# Release of sodium from a field-free layer under a nitride cap

Sodium ions that start in a field-free oxide layer can leave it by diffusion alone, even when a strong field waits just beyond. This tutorial derives the fraction of ionic charge that has left the layer after a time $t$, its short-time and long-time laws, and a check that links the two.

## 1. Model and premises

A SiN$_x$ cap lies on an oxide. The coordinate $x$ is measured from the cap into the oxide. The contaminated layer occupies $0<x<w$, and the ion density $n(x,t)$ is a number per volume. The premises are:

1. **Flat potential in the layer.** There is no electric field for $0<x<w$. Immobile charge sustains the change of field at $x=w$, and the field of the mobile ions themselves is left out.
2. **Simple diffusion.** The temperature is constant, the diffusion coefficient $D$ is uniform and independent of $n$, and no ions are trapped or created.
3. **Reflecting cap.** No sodium enters the SiN$_x$.
4. **Fast sweep.** Every ion that reaches $x=w$ is carried off at once by the field beyond, so the density there is zero. Section 7 derives this condition from a finite drift speed.
5. **Uniform start.** At $t=0$ the layer holds $N_0$ ions per area, spread evenly, so $n(x,0)=N_0/w$.

Each ion carries the charge $+q$. The initial charge per area is $Q_0=qN_0$, and $Q(t)$ is the charge per area that has crossed $x=w$ by time $t$. The time of flight through the rest of the oxide is not part of $Q(t)$.

With no field, the particle flux is $J=-D\,\partial n/\partial x$. Conservation of ions, $\partial n/\partial t=-\partial J/\partial x$, then gives

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2},\qquad \left.\frac{\partial n}{\partial x}\right|_{x=0}=0,\qquad n(w,t)=0 .$$

## 2. Scaled form

Define

$$y=\frac{x}{w},\qquad \theta=\frac{Dt}{w^2},\qquad u=\frac{n\,w}{N_0}.$$

Then $\partial/\partial t=(D/w^2)\,\partial/\partial\theta$ and $\partial^2/\partial x^2=w^{-2}\,\partial^2/\partial y^2$, so that

$$\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial y^2},\qquad u_y(0,\theta)=0,\qquad u(1,\theta)=0,\qquad u(y,0)=1 .$$

No parameter is left in this problem. The released fraction $f=Q/Q_0$ therefore depends on $D$, $w$ and $t$ through $\theta$ alone. Since the layer loses ions only at $y=1$,

$$f(\theta)=1-\int_0^1u(y,\theta)\,dy .$$

## 3. Modes of the layer

Try $u=Y(y)\,e^{-\lambda\theta}$. The diffusion equation becomes

$$-Y''=\lambda Y,\qquad Y'(0)=0,\qquad Y(1)=0 .$$

This is a regular Sturm–Liouville problem, so its eigenvalues are real and its eigenfunctions form a complete orthogonal set. Multiplying by $Y$ and integrating by parts gives

$$\lambda\int_0^1Y^2dy=\int_0^1Y'^2dy-\big[YY'\big]_0^1=\int_0^1Y'^2dy .$$

The boundary term vanishes at both ends. The right side is positive, because $Y'=0$ everywhere would make $Y$ constant and hence zero by $Y(1)=0$. Thus $\lambda=\kappa^2>0$.

The condition at $y=0$ selects $Y=\cos\kappa y$. The condition at $y=1$ requires $\cos\kappa=0$, which gives

$$\kappa_m=\frac{(2m+1)\pi}{2},\qquad m=0,1,2,\dots$$

Now expand the initial value, $1=\sum_m a_m\cos\kappa_my$. Since $\int_0^1\cos^2\kappa_my\,dy=1/2$, projection on mode $m$ yields

$$a_m=2\int_0^1\cos\kappa_my\,dy=\frac{2\sin\kappa_m}{\kappa_m}=\frac{4(-1)^m}{(2m+1)\pi}.$$

The density is therefore

$$u(y,\theta)=\sum_{m=0}^{\infty}\frac{4(-1)^m}{(2m+1)\pi}\cos\!\left[\frac{(2m+1)\pi y}{2}\right]e^{-(2m+1)^2\pi^2\theta/4}.$$

## 4. Released charge

For $\theta>0$ the exponentials make the series converge uniformly in $y$, so it may be integrated term by term. Each cosine contributes $\int_0^1\cos\kappa_my\,dy=a_m/2$. Hence mode $m$ holds the share $a_m^2/2$ of the initial ions, multiplied by its exponential:

$$\boxed{\frac{Q}{Q_0}=1-\sum_{m=0}^{\infty}\frac{8}{(2m+1)^2\pi^2}\exp\!\left[-\frac{(2m+1)^2\pi^2Dt}{4w^2}\right]}$$

At $t=0$ nothing may have left, so the weights must add up to one. Parseval's theorem for the function 1 confirms this:

$$1=\int_0^1 1^2\,dy=\sum_m\frac{a_m^2}{2}=\sum_m\frac{8}{(2m+1)^2\pi^2}.$$

The flux at the exit gives a second check. In scaled form it is

$$-u_y(1,\theta)=\sum_m a_m\kappa_m\sin\kappa_m\,e^{-\kappa_m^2\theta}=2\sum_m e^{-\kappa_m^2\theta}.$$

Differentiating the released fraction gives the same sum, because $(a_m^2/2)\,\kappa_m^2=2$ for every $m$. The charge lost by the layer is thus the charge that crosses $x=w$.

## 5. Short times

At small $\theta$ many modes contribute. A Laplace transform rearranges the result into a series suited to this range. Let $\hat u(y,s)=\int_0^\infty u\,e^{-s\theta}d\theta$ with $s>0$. The transformed problem is

$$\hat u''-s\hat u=-1,\qquad \hat u'(0)=0,\qquad\hat u(1)=0,$$

with the solution

$$\hat u=\frac1s\left(1-\frac{\cosh\sqrt s\,y}{\cosh\sqrt s}\right).$$

Integrating over $y$ gives the transform of the remaining fraction. Subtracting it from $1/s$ leaves the transform of $f$:

$$\hat f(s)=\frac1s-\frac1s\left(1-\frac{\tanh\sqrt s}{\sqrt s}\right)=\frac{\tanh\sqrt s}{s^{3/2}} .$$

Write the hyperbolic tangent as a geometric series,

$$\tanh\sqrt s=\frac{1-e^{-2\sqrt s}}{1+e^{-2\sqrt s}}=1+2\sum_{k=1}^{\infty}(-1)^ke^{-2k\sqrt s}.$$

The inverse transform of $s^{-3/2}e^{-2k\sqrt s}$ is $2\sqrt\theta\,\mathrm{ierfc}(k/\sqrt\theta)$, where

$$\mathrm{ierfc}(z)=\int_z^\infty\mathrm{erfc}(v)\,dv=\frac{e^{-z^2}}{\sqrt\pi}-z\,\mathrm{erfc}(z).$$

These functions are positive and the series of their transforms converges absolutely, so inversion term by term is allowed:

$$f(\theta)=2\sqrt{\frac{\theta}{\pi}}+4\sqrt\theta\sum_{k=1}^{\infty}(-1)^k\,\mathrm{ierfc}\!\left(\frac{k}{\sqrt\theta}\right).$$

The first term is the short-time law,

$$\boxed{\frac{Q}{Q_0}\simeq\frac{2}{w}\sqrt{\frac{Dt}{\pi}}}$$

The function $\mathrm{ierfc}$ decreases with its argument. The correction is therefore an alternating series whose terms shrink in size, and it starts with a negative term. Its sum is negative and smaller in size than the first term. Since also $\mathrm{ierfc}(z)<e^{-z^2}/\sqrt\pi$ for $z>0$,

$$0<2\sqrt{\frac\theta\pi}-f(\theta)<2\sqrt{\frac\theta\pi}\;\cdot 2e^{-1/\theta}.$$

The square-root law overestimates the release, by a fraction of its own value smaller than $2e^{-1/\theta}$. This bound vanishes as $\theta\to0$.

## 6. Long times and a working rule

Factor the slowest mode out of the remaining fraction. Because $[(2m+1)^2-1]/4=m^2+m$,

$$1-f=\frac{8}{\pi^2}e^{-\pi^2\theta/4}\,(1+\rho),\qquad \rho=\sum_{m=1}^{\infty}\frac{e^{-(m^2+m)\pi^2\theta}}{(2m+1)^2}.$$

For $m\ge1$ the exponent satisfies $m^2+m\ge2$, and $\sum_{m\ge1}(2m+1)^{-2}=\pi^2/8-1$. Therefore

$$0<\rho\le\left(\frac{\pi^2}{8}-1\right)e^{-2\pi^2\theta}.$$

As $\theta$ grows, $\rho$ tends to zero and the release ends exponentially:

$$\boxed{\frac{Q}{Q_0}\simeq1-\frac{8}{\pi^2}e^{-t/\tau},\qquad \tau=\frac{4w^2}{\pi^2D}}$$

The two bounds suggest a rule: use the square-root law up to $\theta=1/5$ and the exponential law from there on. The first bound grows with $\theta$ and the second falls, so both are largest at the switch. There the bound on the excess of the square-root law, relative to its own value, equals 1.35 percent. The bound on $\rho$, the correction to the remaining fraction relative to the one-mode term, equals 0.451 percent.

The scaled time $\theta=Dt/w^2$ is the only parameter in the plot, which shows by how much each law exceeds the full series for $Q/Q_0$. The excess of the square-root law rises with $\theta$ while that of the exponential law falls, and the two curves cross close to the switch at $\theta=1/5$.

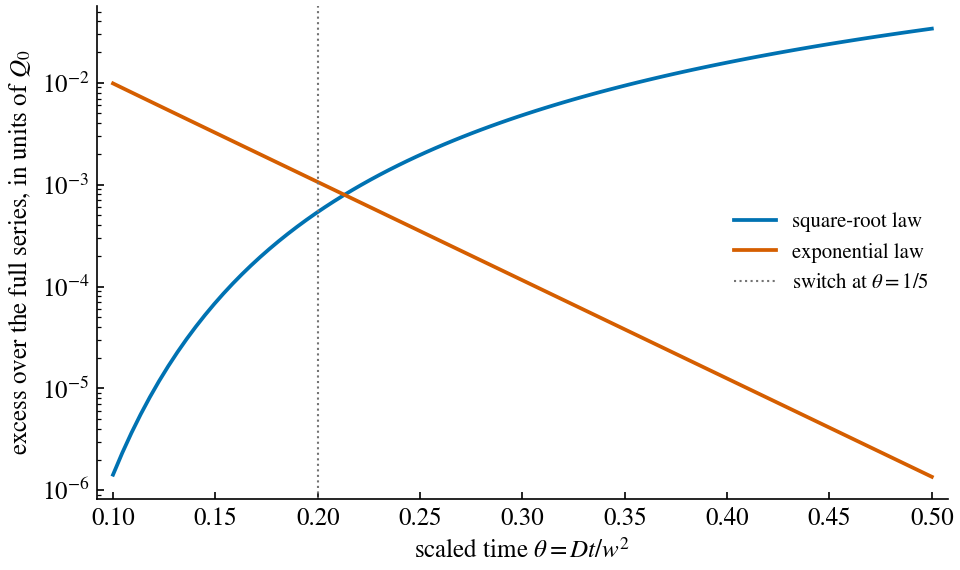

Solving the exponential law for time gives the time to release a fraction $f$,

$$t_f\simeq\tau\ln\frac{8}{\pi^2(1-f)},$$

which may be used under the rule when the resulting $\theta$ is at least $1/5$.

### A check without knowing $D$ or $w$

Let $S=2\sqrt{D/\pi}/w$ be the initial slope of $Q/Q_0$ against $\sqrt t$. Combining it with $\tau$ gives

$$S^2\tau=\frac{4D}{\pi w^2}\cdot\frac{4w^2}{\pi^2D}=\frac{16}{\pi^3},$$

whose value is 0.516. Data that obey the premises must satisfy this relation. Both $S$ and $\tau$ contain $D$ and $w$ in the combination $w^2/D$, so a release curve yields $w^2/D$ but not the two quantities separately.

### Mean time in the layer

The mean time an ion spends in the layer is the time integral of the remaining fraction. In scaled form this is the transform of that fraction at $s\to0$. With $\tanh p=p-p^3/3+\dots$ and $p=\sqrt s$,

$$\langle t\rangle=\frac{w^2}{D}\lim_{p\to0}\frac{1}{p^2}\left(1-\frac{\tanh p}{p}\right)=\frac{w^2}{3D}.$$

## 7. When is the sweep fast enough?

Replace premise 4 by a finite drift speed $v$ beyond the layer. Take the density as continuous at $x=w$ and leave out diffusion in the field region. The flux leaving the layer is then $v\,n(w,t)$, and the exit condition becomes

$$-u_y(1,\theta)=P\,u(1,\theta),\qquad P=\frac{vw}{D}.$$

For a drift speed $v=\mu E$, with mobility $\mu$ and field $E$, the Einstein relation $D=\mu k_BT/q$ gives

$$P=\frac{qEw}{k_BT}.$$

The modes are still $\cos\kappa y$, but now $\kappa\tan\kappa=P$. On $0<\kappa<\pi/2$ the left side rises from zero to infinity, so this interval holds one root $\kappa_0$, and $\kappa_0\to\pi/2$ as $P\to\infty$. This limit restores the zero-density condition for the slowest mode.

For large $P$ set $\kappa_0=\pi/2-\delta$. Then $\tan\kappa_0=\cot\delta\simeq1/\delta$, and $(\pi/2-\delta)/\delta\simeq P$ gives $\kappa_0\simeq(\pi/2)\,P/(1+P)$. The final time constant $w^2/(\kappa_0^2D)$ is thus longer than $\tau$ by the factor

$$\left(\frac{\pi}{2\kappa_0}\right)^2\simeq\left(1+\frac1P\right)^2 .$$

## 8. Illustration: sodium under a SiN$_x$ cap

Consider a model stack held at 450 K. The following parameters are assumed:

- layer width $w$ = 20 nm
- sodium diffusion coefficient $D$ = 10⁻¹⁴ cm²/s
- initial sodium density $N_0$ = 5 × 10⁹ cm⁻²
- field beyond the layer $E$ = 10⁶ V/cm
- relative permittivity of the oxide $\varepsilon_r$ = 3.9

**Premises first.** By Gauss's law the field of the initial ions changes by $qN_0/(\varepsilon_r\varepsilon_0)$ across the layer. If that field vanishes at one face, it grows linearly toward the other, and the potential drop is

$$\Delta V=\frac{qN_0w}{2\varepsilon_r\varepsilon_0}.$$

This is 2.32 mV, less than a tenth of $k_BT/q$ = 38.8 mV. The sweep parameter is $P$ = 51.6. Solving $\kappa\tan\kappa=P$ numerically shows that the finite drift speed lengthens the final time constant by 3.9 percent. The values below use the fast-sweep limit.

**Time scales.** The diffusion time $w^2/D$ is 400 s, and the final time constant is $\tau$ = 162 s. The mean time in the layer is 133 s.

**Release curve.** The table compares the full series with the two limiting laws. The last column is the number of released ions per area, $N_0Q/Q_0$.

| $t$ (s) | $\theta$ | $Q/Q_0$, series | square-root law | exponential law | released ions (cm⁻²) |
|---|---|---|---|---|---|
| 10 | 0.0250 | 0.178 | 0.178 | 0.238 | 8.92 × 10⁸ |
| 50 | 0.125 | 0.399 | 0.399 | 0.405 | 1.99 × 10⁹ |
| 100 | 0.250 | 0.562 | 0.564 | 0.563 | 2.81 × 10⁹ |
| 500 | 1.25 | 0.963 | 1.26 | 0.963 | 4.81 × 10⁹ |

The first two times lie below $\theta=1/5$, where the rule selects the square-root law. The last two lie above it, where the rule selects the exponential law. At the last time the square-root law exceeds one, which no released fraction can do.

**Half and ninety percent release.** Setting the square-root law to one half gives $t=\pi w^2/(16D)$ = 78.5 s, while the full series gives 78.7 s. For ninety percent the exponential law gives 339 s. By then 4.50 × 10⁹ ions per cm² have left the layer of this model, carrying a charge of 7.21 × 10⁻¹⁰ C/cm² into the field region.